**The result under comment.** A gapped Dirac sheet of length $L$ and width $W$ joins two heavily doped leads. Its gap is $E_g=2\hbar v k_0$. At midgap the mode with transverse wavenumber $k_y$ is transmitted with probability

$$T=\operatorname{sech}^2\!\left[L\sqrt{k_y^2+k_0^2}\right].$$

For $W\gg L$ and $g_vg_s=4$, the conductance is $G=4q^2W/(\pi hL)$ at zero gap, and for $k_0L\gg1$ it is

$$G=\frac{8q^2W}{h}\sqrt{\frac{k_0}{\pi L}}\;e^{-2k_0L}.$$

**The problem.** The sheet is a model of buffer-layer graphene on SiC. Each valley has one massive Dirac cone, both valleys have the same gap, and the substrate enters through that gap alone. The readings below are made for this exercise and rounded as data are. Energies are counted from midgap, and $q$ is the elementary charge.

| Quantity | Reading | Standard error |
|---|---|---|
| channel length $L$ | 20 nm | 0.5 nm |
| $G_0/W$ at midgap | 6.7 µS/µm | 2 % |
| $G_E/W$ at detuning $E$ | 12.6 µS/µm | 2 % |
| detuning $E$, inside the gap | 60 meV | 1 meV |

The width adds a relative error of 3 % that is common to both conductances. All other errors are independent. Find $k_0$, $v$ and $E_g$, each with its standard error.

The premises are coherent transport, zero temperature, linear response, a uniform channel, abrupt contacts and no parallel conduction.

---

**Comment 1, on "heavily doped leads": where the angle factors go**

In one valley the channel obeys

$$\left[-i\sigma_x\partial_x+\sigma_yk_y+\sigma_zk_0\right]\psi=\frac{E}{\hbar v}\,\psi .$$

In a lead, a potential $-U$ replaces $E$ by $E+U$. Let $U\to\infty$ at fixed $k_y$ and $k_0$. The terms in $k_y$ and $k_0$ then drop out of the lead equation, and its spinors become eigenvectors of $\sigma_x$. The velocity operator is $v\sigma_x$, so $|+\rangle$ moves right and $|-\rangle$ moves left. These two spinors are the same for every $k_y$, which is why no angle of incidence appears in $T$.

**Comment 2, on "sech²": the omitted matching step**

Use the dimensionless variables

$$a=k_0L,\qquad u=k_yL,\qquad b=\frac{EL}{\hbar v}.$$

Multiplying the channel equation by $i\sigma_x$ gives $L\,\partial_x\psi=A\psi$ with

$$A=ib\,\sigma_x+u\,\sigma_z-a\,\sigma_y,\qquad A^2=s^2\,\mathbb 1,\qquad s^2=a^2+u^2-b^2 .$$

The transfer matrix across the channel is therefore

$$M=e^A=\cosh s\;\mathbb 1+\frac{\sinh s}{s}\,A .$$

A wave incident from the left requires $M\left(|+\rangle+r|-\rangle\right)=t|+\rangle$. Its $|-\rangle$ component gives $r=-M_{-+}/M_{--}$. Its $|+\rangle$ component gives $t=\det M/M_{--}$. Since $A$ has zero trace, $\det M=1$ and $t=1/M_{--}$.

In the state $|-\rangle$ the expectation values of $\sigma_y$ and $\sigma_z$ vanish, and that of $\sigma_x$ is $-1$. Hence $M_{--}=\cosh s-ib\,\sinh s/s$, and

$$T=\frac{1}{\cosh^2s+b^2\sinh^2s/s^2}=\frac{1}{1+(a^2+u^2)\left(\dfrac{\sinh s}{s}\right)^2}.$$

At midgap $b=0$ and $s^2=a^2+u^2$. The denominator becomes $1+\sinh^2s=\cosh^2s$, which is the quoted formula.

The other valley follows from $k_y\to-k_y$. The result is even in $k_y$, so both valleys contribute equally.

**Comment 3, on "floor": why midgap is the minimum**

The function $\sinh s/s$ increases with $s$ for $s>0$. Inside the gap, a larger $|b|$ lowers $s$ at fixed $a$ and $u$, so it raises $T$ in every mode. The conductance is thus smallest at $E=0$, and it is even in $E$.

**Comment 4, on "$W\gg L$": from modes to an integral**

With periodic transverse boundary conditions the values of $u$ are spaced by $2\pi L/W$. Since $T$ falls as $|u|$ grows, the sum times this spacing differs from the integral by at most $T(u=0)$ times the spacing. That difference vanishes relative to the integral as $L/W\to0$ at fixed $a$ and $b$. The Landauer formula then gives

$$\frac{G}{W}=\frac{4q^2}{h}\int_{-\infty}^{\infty}\frac{dk_y}{2\pi}\,T=\frac{4q^2}{\pi hL}\,J(a,b),\qquad J(a,b)=\int_0^\infty T\,du .$$

At zero gap and $E=0$, $J=\int_0^\infty\operatorname{sech}^2u\,du=1$. So $J$ is the conductance in units of the zero-gap floor at the same length.

**Comment 5, on "$\sqrt{k_0/(\pi L)}$": where the square root comes from**

For $s>0$, $\operatorname{sech}^2s=4\sum_{n\ge1}(-1)^{n+1}n\,e^{-2ns}$. With $\int_0^\infty e^{-2n\sqrt{a^2+u^2}}\,du=aK_1(2na)$, where $K_1$ is the modified Bessel function, the midgap integral is

$$J(a,0)=4a\sum_{n=1}^\infty(-1)^{n+1}n\,K_1(2na).$$

For large $a$ the term $n=1$ dominates, because each further term carries an additional factor $e^{-2a}$. The expansion of $K_1$ at large argument gives

$$J(a,0)=2\sqrt{\pi a}\;e^{-2a}\left[1+\frac{3}{16a}+O(a^{-2})\right].$$

Multiplying the leading term by $4q^2/(\pi hL)$ reproduces the quoted tunnelling formula.

The same leading term has a direct reading. For $u\ll a$, $\sqrt{a^2+u^2}\approx a+u^2/(2a)$, so $T\approx4e^{-2a}e^{-u^2/a}$. The transmitted modes fill a Gaussian in $k_y$ whose width scales as $\sqrt{k_0/L}$. The exponential comes from the mode at normal incidence, and the square root counts the modes around it.

**Comment 6, on "gap": what the floor cannot tell**

At midgap $b=0$, and $v$ has disappeared from $J$. One floor reading at known $L$ fixes $k_0$, but every pair $(v,E_g)$ with the same ratio $E_g/v$ gives the same reading. The detuned reading supplies the missing energy scale. From the definitions of $a$ and $b$,

$$k_0=\frac aL,\qquad v=\frac{EL}{\hbar b},\qquad E_g=2E\,\frac ab .$$

The length cancels from the explicit formula for $E_g$. It remains in the step that converts conductances to values of $J$.

**Comment 7: the inversion**

The zero-gap floor at this length is $4q^2/(\pi hL)=$ 2470 µS/µm. Dividing the readings by it gives

- $J(a,0)=$ 0.00272
- $J(a,b)=$ 0.00511

*First step.* $J(a,0)$ falls steadily with $a$, because $\operatorname{sech}^2$ falls with its argument. The first equation has one root, $a=$ 3.953, so $k_0=$ 0.198 nm⁻¹.

*Second step.* At this $a$, Comment 3 shows that $J(a,b)$ rises with $b$ for $0<b<a$. There is one root inside the gap, $b=$ 1.834.

The remaining parameters follow:

- $v=$ 9.94 × 10⁵ m/s
- $E_g=$ 0.259 eV

*The price of the short formula.* Keeping the leading exponential form alone in the first step gives $a=$ 3.929. This lowers $k_0$ by 0.60 %. The sign follows from Comment 5: the omitted correction is positive, so the short formula needs a smaller $a$ to reach the same conductance.

Three pairs $(v,E_g)$ with the same ratio $E_g/v$ are compared by their conductance $G/W$ as a function of detuning: the inferred pair, and pairs with both values 20 % smaller or larger. The length $L=$ 20 nm and $k_0=$ 0.198 nm⁻¹ are held fixed. All three curves start at the midgap reading, but only the one for the inferred pair also passes through the detuned reading.

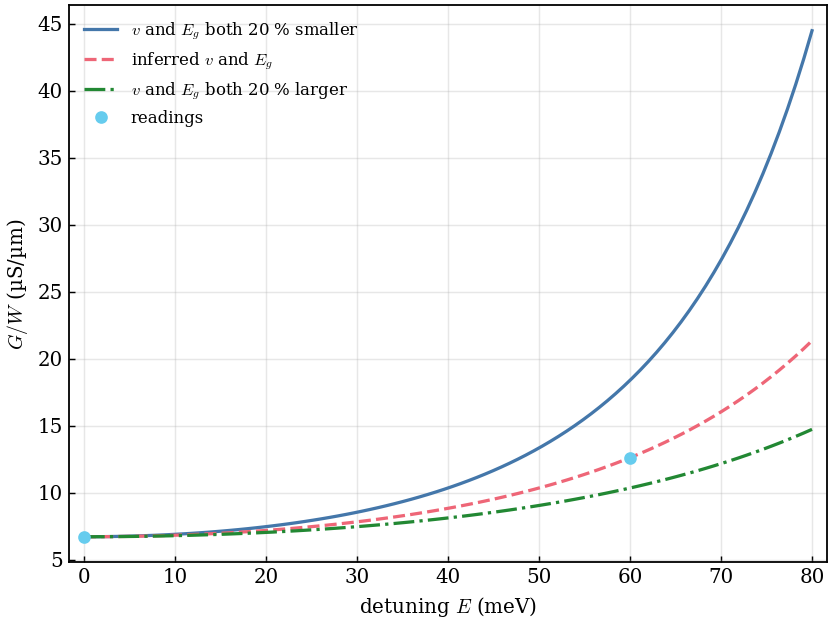

**Comment 8: the three slopes that carry the errors**

Write $K^2=a^2+u^2$ and $T=1/(1+X)$ with $X=K^2\sinh^2s/s^2$. Then $dT=-T(1-T)\,d\ln X$. Since $s^2=K^2-b^2$,

$$\frac{\partial\ln X}{\partial(a^2)}=\frac1{K^2}+Q,\qquad \frac{\partial\ln X}{\partial(b^2)}=-Q,\qquad Q=\frac{\coth s}{s}-\frac1{s^2}.$$

Differentiating under the integral gives two positive logarithmic slopes at the detuned point:

$$S_a=-\frac{\partial\ln J}{\partial\ln a}=\frac{2a^2}{J}\int_0^\infty T(1-T)\left(\frac1{K^2}+Q\right)du,$$

$$S_b=\frac{\partial\ln J}{\partial\ln b}=\frac{2b^2}{J}\int_0^\infty T(1-T)\,Q\,du .$$

At midgap the first of these reduces to

$$S_0=\frac{2a^2}{J(a,0)}\int_0^\infty\frac{\operatorname{sech}^2K\,\tanh K}{K}\,du .$$

For the present data $S_0=$ 7.44, $S_a=$ 7.88 and $S_b=$ 1.31. The floor is steep in $a$, so a relative error in $G_0$ reaches $a$ divided by $S_0$.

**Comment 9: carrying the errors through**

Let $n_0$ and $n_E$ be the independent relative errors of the two conductances, $c$ their common relative error, $\ell=\delta L/L$ and $\eta=\delta E/E$. The data enter through $J\propto GL$, so to first order

$$-S_0\,\delta\ln a=n_0+c+\ell,$$

$$-S_a\,\delta\ln a+S_b\,\delta\ln b=n_E+c+\ell .$$

Solving for $\delta\ln a$ and $\delta\ln b$ and inserting them in the formulas of Comment 6 gives

$$\delta\ln k_0=-\frac{n_0+c+\ell}{S_0}-\ell,$$

$$\delta\ln v=\eta+\ell+\frac{S_a}{S_0S_b}\,n_0-\frac{n_E}{S_b}+\frac{S_a/S_0-1}{S_b}\,(c+\ell),$$

$$\delta\ln E_g=\eta+C_0\,n_0+C_E\,n_E+(C_0+C_E)(c+\ell),$$

$$C_0=\frac{S_a/S_b-1}{S_0},\qquad C_E=-\frac1{S_b}.$$

The first two lines add up to the third, as $E_g=2\hbar vk_0$ demands.

Here $C_0=$ 0.673 and $C_E=$ −0.763. They have opposite signs, and their sum is −0.090, less than a quarter of either in magnitude. An error that scales both conductances together therefore moves the gap less than an equal error in one of them. The length error has the same small coefficient.

The magnitudes of the separate contributions, in percent, are:

| Source | $k_0$ | $v$ | $E_g$ |
|---|---|---|---|
| $G_0$, independent | 0.27 | 1.6 | 1.3 |
| $G_E$, independent | 0 | 1.5 | 1.5 |
| width, common | 0.40 | 0.13 | 0.27 |
| length | 2.8 | 2.6 | 0.22 |
| detuning | 0 | 1.7 | 1.7 |
| root of summed squares | 2.9 | 3.8 | 2.7 |

**Comment 10: do not rebuild the gap error from the last row**

The errors of $k_0$ and $v$ are correlated. If the true channel is longer than the reading used, the inferred $k_0$ is too large and the inferred $v$ too small, and the product $vk_0$ keeps little of either shift. Adding the two totals in quadrature would assign the gap an error of 4.8 %, more than the 2.7 % found from its own line.

**Answer**

- $k_0=$ 0.198 nm⁻¹, with standard error 0.0057 nm⁻¹
- $v=$ 9.94 × 10⁵ m/s, with standard error 3.8 × 10⁴ m/s
- $E_g=$ 0.259 eV, with standard error 0.0069 eV

**Comment 11: closing the loop**

The readings were made from an assumed gap of 0.26 eV and an assumed velocity of 10⁶ m/s. With these parameters the mode integral gives 6.732 µS/µm at midgap and 12.57 µS/µm at the stated detuning. Rounding to one decimal produces the two readings in the data table. The inferred gap and velocity both lie within one standard error of the assumed values.